# Orientation ratio of interstitial injection from linear to parabolic growth

## Premises

Two silicon wafers, (100) and (111), oxidise in dry O₂ at the same temperature. The oxide thickness is $x$, with $x=0$ at $t=0$, and the growth rate is $v=dx/dt$. The oxide holds $N$ units of SiO₂ per volume, and each unit consumes one O₂ molecule.

1. The oxidant concentration at the outer oxide surface is fixed at $c^*$. Oxidant crosses the oxide by steady diffusion with diffusivity $D$. It reacts at the interface at a rate $rc$ per area, where $c$ is its concentration there.
2. Each SiO₂ unit formed injects on average $\theta$ self-interstitials into the silicon. With this injected fraction the source flux is $g=\theta Nv$.
3. The interface removes interstitials at the net rate $ku$ per area. Here $u=C-C^*$ is their concentration just below the interface minus the equilibrium value. The relative excess is $E=u/C^*$.
4. The velocities $r$ and $k$ depend on orientation, while $D$, $c^*$, $N$, $\theta$ and $C^*$ are common to both wafers. All are positive and constant in time.

The quantity sought is $R(x)=E_{111}/E_{100}$, with both wafers taken at the same thickness $x$.

## Two-site model

Site 1 holds the oxidant at the interface and site 2 the interstitials below it. Neither site stores particles, and site 2 exchanges none with the wafer interior. Inflow then equals outflow on each site:

$$\frac{D}{x}(c^*-c)=rc,\qquad \theta rc=ku .$$

In matrix form,

$$\begin{pmatrix}D/x+r&0\\-\theta r&k\end{pmatrix}\begin{pmatrix}c\\u\end{pmatrix}=\begin{pmatrix}Dc^*/x\\0\end{pmatrix}.$$

The matrix is triangular, so growth drives the interstitials without feedback. The first row gives $c=Dc^*/(D+rx)$. With $Nv=rc$ this is the Deal–Grove law,

$$v=\frac{B}{A+2x},\qquad A=\frac{2D}{r},\qquad B=\frac{2Dc^*}{N}. \tag{1}$$

Integration gives $x^2+Ax=Bt$. Growth is linear for $2x\ll A$ and parabolic for $2x\gg A$. By premise 4, $A$ depends on orientation and $B$ does not.

The second row gives $u=g/k$, so

$$E=\frac{\theta NB}{kC^*(A+2x)}. \tag{2}$$

The common factor $\theta NB/C^*$ cancels between the wafers:

$$\boxed{R(x)=\rho\,\frac{A_{100}+2x}{A_{111}+2x}},\qquad \rho=\frac{k_{100}}{k_{111}}. \tag{3}$$

The excess ratio is the recombination ratio $\rho$ times the growth-rate ratio $v_{111}/v_{100}$.

## From linear to parabolic growth

Take (111) as the faster-reacting face, so that $A_{111}<A_{100}$. The limits of (3) are

$$R_0=\rho\,\frac{A_{100}}{A_{111}}\quad(x\to0),\qquad R_\infty=\rho\quad(x\to\infty).$$

For thick oxide both rates approach $B/2x$, which does not contain $r$. The growth-rate anisotropy vanishes and the recombination ratio remains.

Subtracting $\rho$ from (3) gives

$$\frac{R(x)-\rho}{R_0-\rho}=\frac{A_{111}}{A_{111}+2x}. \tag{4}$$

So $R$ falls monotonically and completes half of its fall at $x=A_{111}/2$, whatever the values of $k$.

Setting $R=1$ in (3) gives the thickness at which the two excesses are equal:

$$x_c=\frac{\rho A_{100}-A_{111}}{2(1-\rho)}.$$

This is positive for $A_{111}/A_{100}<\rho<1$. In that range (111) has the larger excess below $x_c$ and (100) above it. For smaller $\rho$, (100) has the larger excess at every $x>0$; for $\rho\ge1$, (111) does.

## Numbers: a 30 nm dry oxide at 1000 °C

The following parameters are assumed for a model silicon wafer at this temperature, and the results are the model's.

- Growth: $A_{100}$ = 250 nm, $A_{111}$ = 150 nm, $B$ = 3 nm²/s, $N$ = 2 × 10²² cm⁻³.
- Injection: $\theta$ = 10⁻⁴, $C^*$ = 10¹³ cm⁻³.
- Surface loss: $k_{100}$ = 10⁻⁴ cm/s, $k_{111}$ = 2 × 10⁻⁴ cm/s.

Equations (1) and (2) give, at $x$ = 30 nm:

| Quantity | (100) | (111) |
|---|---|---|
| Growth time $t$ (s) | 2800 | 1800 |
| Rate $v$ (nm/s) | 0.00968 | 0.0143 |
| Source $g$ (cm⁻² s⁻¹) | 1.94 × 10⁹ | 2.86 × 10⁹ |
| Excess $E$ | 1.94 | 1.43 |

The growth-rate ratio is 1.48 and $\rho$ = 0.500, so $R$ = 0.738. The (111) face injects interstitials faster but has the smaller excess, because its advantage in loss velocity exceeds its advantage in growth rate.

The limits are $R_0$ = 0.833 and $R_\infty$ = 0.500. By (4), a fraction 0.714 of the fall is still to come, and the halfway thickness is 75 nm. Since $\rho$ is below $A_{111}/A_{100}$ = 0.600, the excesses do not cross.

Equal thickness is not equal time. From $x^2+Ax=Bt$ follows $A+2x=\sqrt{A^2+4Bt}$, so at equal time (2) gives

$$\frac{E_{111}}{E_{100}}=\rho\sqrt{\frac{A_{100}^2+4Bt}{A_{111}^2+4Bt}}.$$

When the (100) oxide reaches 30 nm, the (111) oxide is 43.4 nm thick and this ratio is 0.654. Its limits at short and long times are again $R_0$ and $\rho$.

## Comparison with the general statement

Keep premises 1–4, but allow any transport inside the wafer. Let $J$ be the interstitial flux from the interface into the interior, and $f=J/g$. The balance at the interface plane is $g=ku+J$, so $u=(1-f)g/k$. For $f_{100}\ne1$,

$$\frac{E_{111}}{E_{100}}=\frac{k_{100}}{k_{111}}\,\frac{A_{100}+2x}{A_{111}+2x}\,\frac{1-f_{111}}{1-f_{100}}. \tag{5}$$

The general statement is therefore that (3) holds whenever both wafers pass the same fraction of the source into the interior. The two-site model is the case $f=0$.

For a continuum example, take steady diffusion with diffusivity $D_I$ across a wafer of thickness $L$ without bulk sinks. The excess concentration is then linear in depth.

- A reflecting back face forces zero slope. Then $J=0$, and the continuum reproduces (2) and (3).
- A back face held at $C^*$ gives $J=qu$ with $q=D_I/L$. Then $f=q/(k+q)$, which differs between the wafers when $k$ does.

## Site 2 with storage and a leak

Let site 2 be a uniformly filled layer of depth $h$ that leaks with velocity $q$ to a reservoir at $C^*$. Both parameters are common to the wafers, and $u=0$ at $t=0$. Now $J=h\,du/dt+qu$, so

$$h\frac{du}{dt}=\theta Nv-\kappa u,\qquad \kappa=k+q.$$

Dividing by $v$ makes thickness the variable:

$$h\frac{du}{dx}=\theta N-\frac{\kappa(A+2x)}{B}\,u. \tag{6}$$

Put $s=(A+2x)\sqrt{\kappa/(4hB)}$, with $s_0$ its value at $x=0$. Then

$$\frac{du}{ds}+2su=\theta N\sqrt{\frac{B}{h\kappa}}.$$

The integrating factor $e^{s^2}$ gives

$$u=\frac{g}{\kappa}\,\Phi,\qquad \Phi=2s\left[F(s)-e^{s_0^2-s^2}F(s_0)\right],$$

where $F(s)=e^{-s^2}\int_0^s e^{y^2}dy$ is Dawson's integral and $s^2-s_0^2=\kappa t/h$. Hence $1-f=(k/\kappa)\Phi$, and (5) becomes

$$\frac{E_{111}}{E_{100}}=\frac{k_{100}+q}{k_{111}+q}\,\frac{A_{100}+2x}{A_{111}+2x}\,\frac{\Phi_{111}}{\Phi_{100}}. \tag{7}$$

Three limits follow.

- **No storage.** L'Hôpital's rule gives $2sF(s)\to1$ as $s\to\infty$. Thus $\Phi\to1$ as $h\to0$ at fixed $x>0$, and with $q=0$ equation (7) reduces to (3).
- **Thin oxide, $h>0$.** Equation (6) gives $u\to\theta Nx/h$ on both faces as $x\to0$. The ratio starts at 1, because equal thickness means equal numbers injected.
- **Thick oxide.** Here $\Phi\to1$ for any $h$, and the ratio tends to

$$\frac{k_{100}+q}{k_{111}+q}=\rho+\frac{q\,(1-\rho)}{k_{111}+q}.$$

The table takes each addition separately, with an assumed $h$ = 0.01 cm or an assumed $q$ = 2 × 10⁻⁵ cm/s.

| $x$ (nm) | Two-site model, (3) | Storage, (7) with $q=0$ | Leak, (7) with $h\to0$ |
|---|---|---|---|
| $\to0$ | 0.8333 | 1 | 0.9091 |
| 1 | 0.8289 | 0.9299 | 0.9043 |
| 30 | 0.7381 | 0.7385 | 0.8052 |
| 300 | 0.5667 | 0.5665 | 0.6182 |
| $\to\infty$ | 0.5000 | 0.5000 | 0.5455 |

With storage alone, the filling times $h/k$ are 100 s on (100) and 50 s on (111), each less than a twentieth of the time needed to grow 30 nm. At that thickness $\Phi_{100}$ = 1.0064 and $\Phi_{111}$ = 1.0069, so storage raises the ratio by 0.058 %. The leak raises it by 9.1 % at every thickness.

In all three columns the growth-rate factor tends to 1 for thick oxide. Storage leaves the limit at $k_{100}/k_{111}$, whereas a leak moves it from that value towards 1.

The storage curve starts at 1 and joins the two-site curve within the first few nanometres, whereas the leak curve stays above the two-site curve by the same factor at every thickness. The plot follows the three columns of the table continuously in $x$, with the same growth and loss parameters and with $h$ = 0.01 cm or $q$ = 2 × 10⁻⁵ cm/s. The two-site ratio falls from $R_0$ = 0.833 towards $\rho$ = 0.500 and is halfway there at $x=A_{111}/2$ = 75 nm.

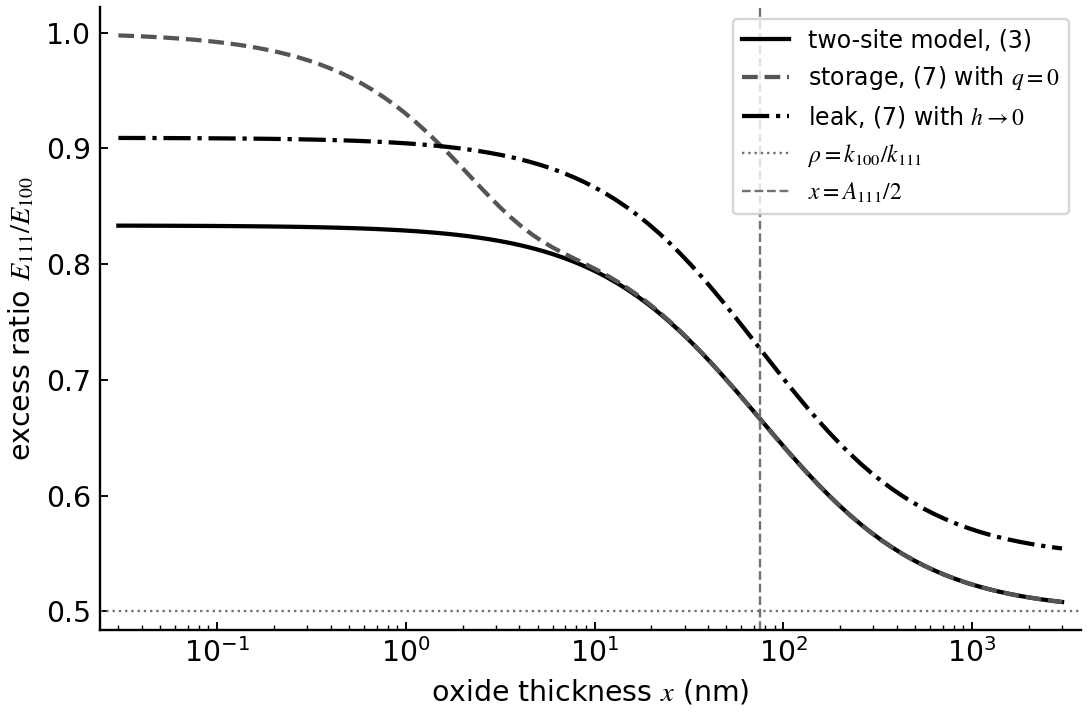

